The depth of the dips can give you a coupling and decide between two candidate systems, provided you pick a pulse separation $\tau$ where the depth shows. The bottom curves are calculated two-pulse electron spin echoes for two model systems, each with one spin-½ nucleus in a single orientation, ideal pulses and no relaxation. Start at the top and work down.

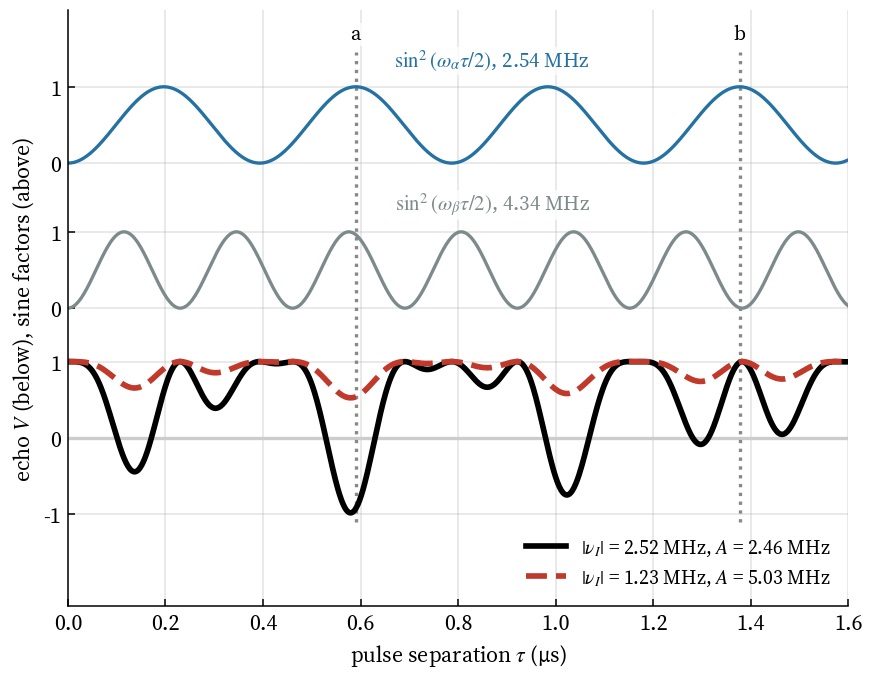

**1. Blue.** While the electron is in one spin state, the nucleus precesses at $\nu_\alpha=2.54$ MHz. Lines a and b both mark maxima of this factor.

**2. Grey.** In the other electron state it precesses at $\nu_\beta=4.34$ MHz. Follow a and b down to this curve: here they part ways. The echo $V$ contains the product of the two factors:

$$V=1-2k\,\sin^2(\omega_\alpha\tau/2)\,\sin^2(\omega_\beta\tau/2),\qquad \omega=2\pi\nu$$

At b the grey factor is almost zero, so the echo stays within about 1% of full height whatever the depth $k$.

**3. Black and red.** Their dips coincide in time because both systems have the same $\nu_\alpha$ and $\nu_\beta$. Compare the legend entries: the nuclear Larmor frequency $|\nu_I|$ and half the secular coupling, $A/2$, have swapped values. That swap leaves both precession frequencies unchanged, so timing can't decide between the systems. The depth $k$ can:

$$\sqrt{k}=\frac{B\,|\nu_I|}{\nu_\alpha\nu_\beta}$$

$B$ is the pseudosecular coupling, which tilts the nuclear field away from the external one.

**4. The number.** Use the dip just left of a, where both factors are nearly 1. Red bottoms out at about 0.53, so $k\approx(1-0.53)/2\approx0.24$ and $\sqrt{k}\approx0.49$. Then

$$B\approx\frac{0.49\times2.54\times4.34}{1.23}\approx4.4\ \text{MHz}$$

Now read the black minimum and repeat with $|\nu_I|=2.52$ MHz. You should get the same $B$: the dips differ in depth although the pseudosecular coupling doesn't.

For your own data, take $|\nu_I|$ from the magnetic field and the identity of the nucleus; the trace alone doesn't fix it in general. Also check your pulse lengths: pulses too long to cover all the electron transitions make the dips shallower, and this formula would then give too small a $B$.